How does the confinement of heavy holes shift V_th in a thin germanium nanosheet pMOS, and how sensitive is it to thickness?

QUESTION

I am writing a compact model for a germanium nanosheet pMOS. The body is undoped, 5 nm thick, with a gate above and below. The holes sit in the lowest heavy-hole subband.

I want the contribution of that level to the threshold voltage and its derivative with respect to the body thickness t. Two points confuse me. Which sign does the shift have for a p-channel device? And does the density of states add its own dependence on t?

ANSWER

In short, with m_z the heavy-hole mass for motion across the sheet:

contribution to V_th = −h²/(8 q m_z t²)
dV_th/dt = +h²/(4 q m_z t³)

For a negative V_th, both signs reverse when you work with |V_th|. At a fixed sheet density of holes, the density of states adds no dependence on t. A logarithm of t appears when you subtract a classical threshold, and it comes from the classical one. Here is the derivation.

Premises and conventions

• q > 0 is the elementary charge. V_G is the gate voltage relative to the source, and the drain is at the source potential. E_F is the source Fermi level.
• The sheet is wide and the channel long, so the electrostatics is one-dimensional, along z across the thickness.
• The two gates are identical, each with oxide capacitance C_ox per unit area. The oxides hold no charge.
• The walls at z = 0 and z = t are infinitely high.
• One parabolic heavy-hole band is kept, with mass m_z across the sheet and m_p in its plane, and two spin states per in-plane wavevector. Light-hole and split-off bands are left out.
• The valence edge E_v is flat across the body. Step 6 bounds the effect of the hole charge on this premise.
• Threshold is the gate voltage at which the hole density per unit area reaches a fixed value p_th.
• The masses, C_ox, the gate work function Φ and the ionisation energy I of the body (from E_v to vacuum) do not depend on t.

Step 1: the level

Count hole energy as positive downward from E_v. The envelope function ζ(z) obeys

−(ħ²/2m_z) ζ″ = E ζ, with ζ(0) = ζ(t) = 0.

Multiplying by ζ* and integrating by parts shows that E is positive for a nonzero ζ. The solution that vanishes at z = 0 is therefore sin(kz), with k = √(2m_z E)/ħ. The second wall demands kt = nπ with n = 1, 2, 3, … Hence

E_n = ħ²π²n²/(2 m_z t²) = n² h²/(8 m_z t²),

where h = 2πħ was used. The ground level is E₁ = h²/(8 m_z t²).

Step 2: the hole density

The in-plane motion adds a kinetic energy w = ħ²k∥²/(2m_p). With two spin states, the number of states per unit area and energy is m_p/(πħ²), which does not contain t. A hole state of total hole energy E₁ + w lies at electron energy E_v − E₁ − w, and it holds a hole with probability

1/(1 + exp[(E_F − E_v + E₁ + w)/kT]).

Integrating over w from 0 to ∞ gives

p = N₂ ln(1 + exp[(E_v − E_F − E₁)/kT]), N₂ = m_p kT/(πħ²).

Setting p = p_th and solving for the band edge:

(E_v − E_F) at threshold = E₁ + kT ln[exp(p_th/N₂) − 1].

The valence edge must thus lie higher by E₁ than if the same subband began at E_v.

Step 3: from band edge to gate voltage

The gate Fermi level lies at E_F − qV_G. Without a field in the oxides, gate and body share one vacuum level, at E_F − qV_G + Φ, and E_v lies I below it.

Now add the hole charge +qp per unit area. By symmetry each gate carries −qp/2, so the body potential is higher than before by qp/(2C_ox). This lowers the electron energies in the body:

E_v − E_F = Φ − I − qV_G − q²p/(2C_ox).

Solve for V_G and insert the threshold condition:

V_th = (Φ − I)/q − E₁/q − (kT/q) ln[exp(p_th/N₂) − 1] − q p_th/(2C_ox).

Step 4: the sensitivity

In this expression t enters through E₁ alone. Since E₁ is proportional to t⁻², dE₁/dt = −2E₁/t, and

dV_th/dt = +2E₁/(qt) = +h²/(4 q m_z t³).

A thinner sheet therefore has a lower V_th. If V_th is negative, |V_th| = −V_th, so

d|V_th|/dt = −h²/(4 q m_z t³).

Step 5: where a density-of-states term comes from

Suppose you define the quantum shift as ΔV = V_th − V_th,cl, where V_th,cl treats the motion along z classically at the same p_th. Take p_th ≪ N₂ and p_th ≪ N₂t/λ, with λ defined below, so that Boltzmann statistics applies to both. The quantum density is then

p = N₂ exp[(E_v − E_F − E₁)/kT].

In the classical density, the factor exp(−E₁/kT) is replaced by an integral over the wavevector k_z:

(t/2π) ∫ exp[−ħ²k_z²/(2m_z kT)] dk_z = t/λ, λ = h/√(2π m_z kT),

with k_z running from −∞ to ∞. Equating each density to p_th gives

quantum: E_v − E_F = E₁ + kT ln(p_th/N₂)
classical: E_v − E_F = kT ln(p_th/N₂) − kT ln(t/λ)

The oxide terms are equal and cancel. Since V_G contains −(E_v − E_F)/q,

ΔV = −E₁/q − (kT/q) ln(t/λ)
dΔV/dt = 2E₁/(qt) − kT/(qt).

The classical threshold itself has the slope +kT/(qt), because a thicker body holds more classical carriers at a given band edge. Adding it back restores the result of step 4. So use 2E₁/(qt) for the threshold itself, and keep the second term if your model adds ΔV to a classical threshold. The ratio of the second term to the first is kT/(2E₁) in magnitude.

Step 6: the charge in the body

Let κ be the static dielectric constant of the body. By Gauss's law and symmetry, the field inside has magnitude at most qp/(2κε₀). From a surface to the middle is a distance t/2, so the hole potential energy U(z), measured from the surface, satisfies

0 ≤ U ≤ q²pt/(4κε₀).

To first order in p, the level moves by the average of U over the ground state. The charge then has the shape sin²(πz/t), so U is t times a function of z/t, and its average is proportional to t. The resulting correction to dV_th/dt has a magnitude of at most q p_th/(4κε₀).

Numerical illustration

Take T = 300 K, t = 5 nm and p_th = 10¹⁰ cm⁻². The masses are assumed model parameters: m_z = 0.2 m₀ and m_p = 0.06 m₀, with m₀ the free-electron mass. The voltages below therefore belong to this model of the sheet. For κ I use the compiled bulk value for germanium, 16.2 (Ioffe Institute), and assume that it applies to the sheet.

Ground level: E₁ = 75.2 meV
Contribution to V_th: −75.2 mV
Sensitivity: dV_th/dt = +30.1 mV/nm

Now make the sheet 0.2 nm thinner. The linear estimate lowers V_th by 6.02 mV. The difference of the two values of E₁/q gives 6.40 mV. The second number is larger because t⁻² is convex and lies above its tangent.

The contribution to V_th, −E₁/q, is plotted against the body thickness t at fixed m_z = 0.2 m₀, together with the linear estimate taken at t = 5 nm. The curve steepens as the sheet gets thinner and falls below the straight line on both sides of the point of contact, so the linear estimate serves only for small changes of thickness.

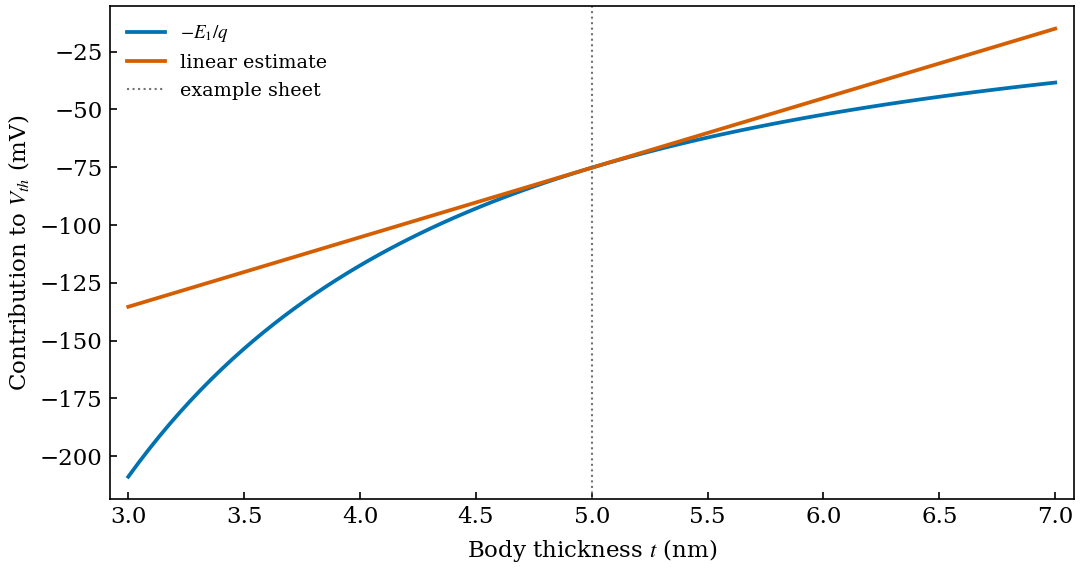

For a model that adds ΔV to a classical threshold, λ = 9.62 nm, ΔV = −58.3 mV and dΔV/dt = +24.9 mV/nm. The logarithm takes away a fraction 0.17 of the slope, so it has to be kept there.

Two premises can be checked with the same inputs:

• Single subband: at the threshold band edge, the second heavy-hole level would add a fraction 1.6 × 10⁻⁴ to the hole density, less than one part in a thousand.
• Flat body: the bound of step 6 on the slope correction is 0.028 mV/nm, less than one hundredth of the sensitivity.

For this model sheet, then, each nanometre of thickness error costs 30.1 mV of threshold to first order, and thinning moves V_th downward.